**Student:** My rate catalogue passes the cycle test. What could spoil detailed balance during growth?

**Lecturer:** Look at the premises. Take finitely many states and constant rates $k_{ij}$ from $i$ to $j$. Let the catalogue be irreducible, each state reachable from each other, so that the stationary distribution is unique and positive. Assume also that transitions are reversible: $k_{ij}>0$ implies $k_{ji}>0$. Then detailed balance, $\pi_i k_{ij}=\pi_j k_{ji}$, holds for some distribution $\pi$ if and only if the forward and reverse rate products agree around every closed cycle. We will drop reversibility.

**Student:** Where is it used? Multiply the balance equations around a cycle, and the $\pi_i$ cancel.

**Lecturer:** That proves necessity. For the converse, give a reference state $0$ the weight $w_0=1$, and give a state $n$, reached along a path $0,1,\dots,n$, the weight

$$w_n=\frac{k_{01}}{k_{10}}\,\frac{k_{12}}{k_{21}}\cdots\frac{k_{n-1,n}}{k_{n,n-1}}.$$

Reversibility enters here: each denominator must be nonzero. Two paths to $n$, one run backwards, form a cycle, so the cycle condition makes their weights equal. Extending a path by one step gives $w_j=w_i k_{ij}/k_{ji}$, which is detailed balance once the weights are normalised.

**Student:** My denominators are safe. State $S$ has separated Ga and As adatoms, and $P$ is the bound GaAs pair. One route passes through an intermediate $A$, reached by a Ga hop, the other through $B$, reached by an As hop. With state energies $E_i$, saddle energies $W_{ij}=W_{ji}$ and a common prefactor $\nu$, I set

$$k_{ij}=\nu\,e^{-(W_{ij}-E_i)/k_BT}.$$

Both products around the ring $S,A,P,B$ contain the same four saddles and four states, so they agree, and $\pi_i\propto e^{-E_i/k_BT}$.

**Lecturer:** Now model growth by a one-way step $P\to S$ of rate $f$: the pair is buried, and fresh separated adatoms replace it. Detailed balance in the new stationary distribution $p$ would require $f p_P=0$. Since $p_P>0$, it fails.

**Student:** On that one link. The ring's rates are untouched, so surely the ring stays balanced.

**Lecturer:** Compute its currents. Keep $\pi$ for the distribution at $f=0$, and define $u_i=p_i/\pi_i$ and $c_{ij}=\pi_i k_{ij}=c_{ji}$. The net current on a ring link is

$$J_{ij}=p_i k_{ij}-p_j k_{ji}=c_{ij}(u_i-u_j).$$

Stationarity at $A$ makes both links of that route carry the same current $J_A$, counted from $S$ towards $P$. Adding the two differences of $u$, and doing likewise for $B$, gives

$$u_S-u_P=J_AR_A=J_BR_B,\qquad R_X=\frac1{c_{SX}}+\frac1{c_{XP}},$$

with $X=A,B$. Stationarity at $P$ requires $J_A+J_B=f\pi_Pu_P$. Define $\tau_X=\pi_PR_X$ and $1/\tau=1/\tau_A+1/\tau_B$. Eliminating the currents leaves $u_S-u_P=f\tau\,u_P$, so

$$\frac{p_P}{p_S}=\frac{\pi_P/\pi_S}{1+\varepsilon},\qquad \varepsilon=f\tau .$$

Both routes carry current, although their ring passes the cycle test. Because $1/(1+\varepsilon)=1-\varepsilon+\varepsilon^2/(1+\varepsilon)$, the first relative correction to the pair ratio is $-\varepsilon$, and the remainder is smaller than $\varepsilon^2$.

**Student:** I expected $f$ divided by a hopping rate. What is this $\tau$?

**Lecturer:** Substitute the $c_{ij}$:

$$\frac1{\tau_X}=k_{PX}\,\frac{k_{XS}}{k_{XS}+k_{XP}}.$$

That is the rate of leaving the pair state for $X$, times the probability of continuing to $S$ at the next step. Burial therefore competes with complete breakup. With your rates,

$$\tau_X=\frac{e^{(W_{SX}-E_P)/k_BT}+e^{(W_{XP}-E_P)/k_BT}}{\nu},$$

and the energies of the intermediates have cancelled.

**Student:** How large is it at 850 K?

**Lecturer:** Set $E_S=0$ and assume $E_P$ = −1.2 eV, $\nu$ = 1 × 10¹³ s⁻¹ and $f$ = 1 s⁻¹. The energies in this table are assumed too, so the results belong to the model.

| Route $X$ | $E_X$ (eV) | $W_{SX}$ (eV) | $W_{XP}$ (eV) | Resulting $\tau_X$ (s) |
|---|---|---|---|---|
| $A$ | −0.2 | 0.8 | 0.6 | 0.0769 |
| $B$ | −0.1 | 0.9 | 0.7 | 0.301 |

Together they give $\tau$ = 0.0612 s. The first correction lowers the pair ratio by 6.12 %, and the full expression lowers it by 5.77 %. Your estimate, $f/k_{SA}$ = 5.5 × 10⁻⁹, is too small by more than six orders of magnitude.

**Student:** That is still a small shift. Why not absorb it into the binding energy and keep a reversible catalogue?

**Lecturer:** Raising $E_P$ by $k_BT\ln(1+\varepsilon)$ = 4.35 meV at $f=0$ does reproduce the ratio. But that catalogue has zero net current on every link. The growing system carries $fp_P$, and route $A$ takes the fraction $\tau_B/(\tau_A+\tau_B)$ = 79.7 % of it.

The smallness also depends on the binding. Lowering $E_P$ by $\Delta$ at fixed saddles multiplies $\varepsilon$ by $e^{\Delta/k_BT}$. A pair bound more strongly by $\Delta=k_BT\ln(1/\varepsilon)$ = 0.205 eV thus breaks up at the rate at which it is buried, and its pair ratio falls to half the detailed-balance value.

The extra binding $\Delta$ is varied in the plot, which shows the fraction by which the pair ratio falls below its detailed-balance value at fixed saddles, $T$ = 850 K and $f$ = 1 s⁻¹. The first correction $\varepsilon$ is close to the full result $\varepsilon/(1+\varepsilon)$ at $\Delta=0$, but is twice as large at $\Delta$ = 0.205 eV, where burial and breakup are equally fast. Beyond that point it keeps growing exponentially, while the full reduction levels off towards 1.

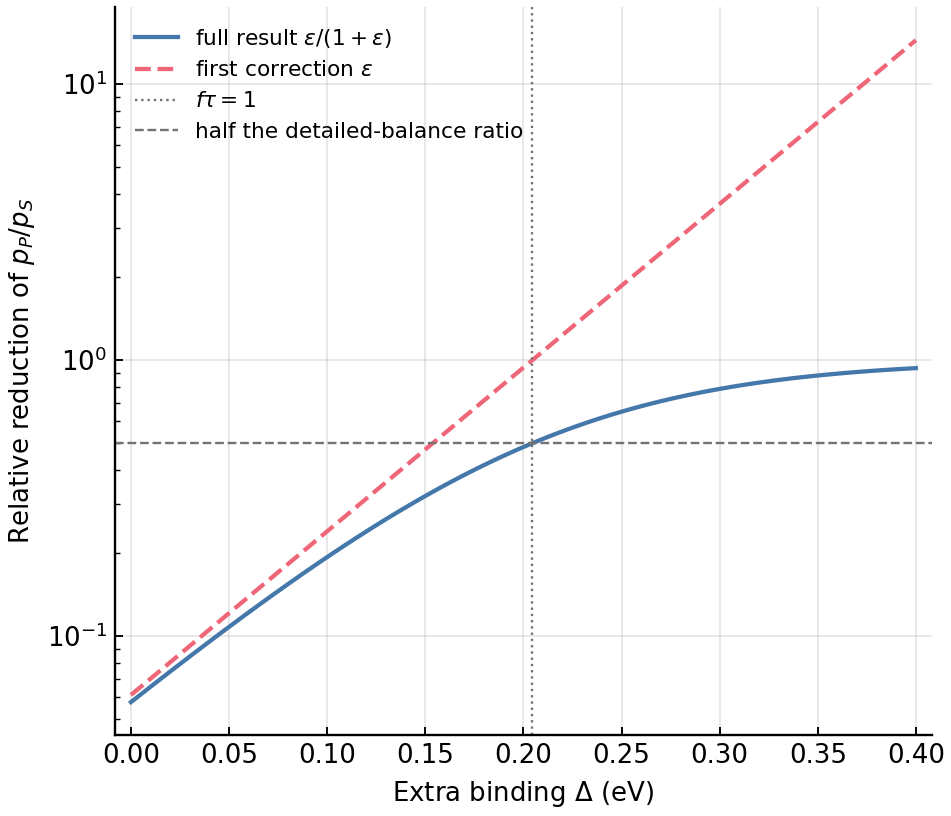

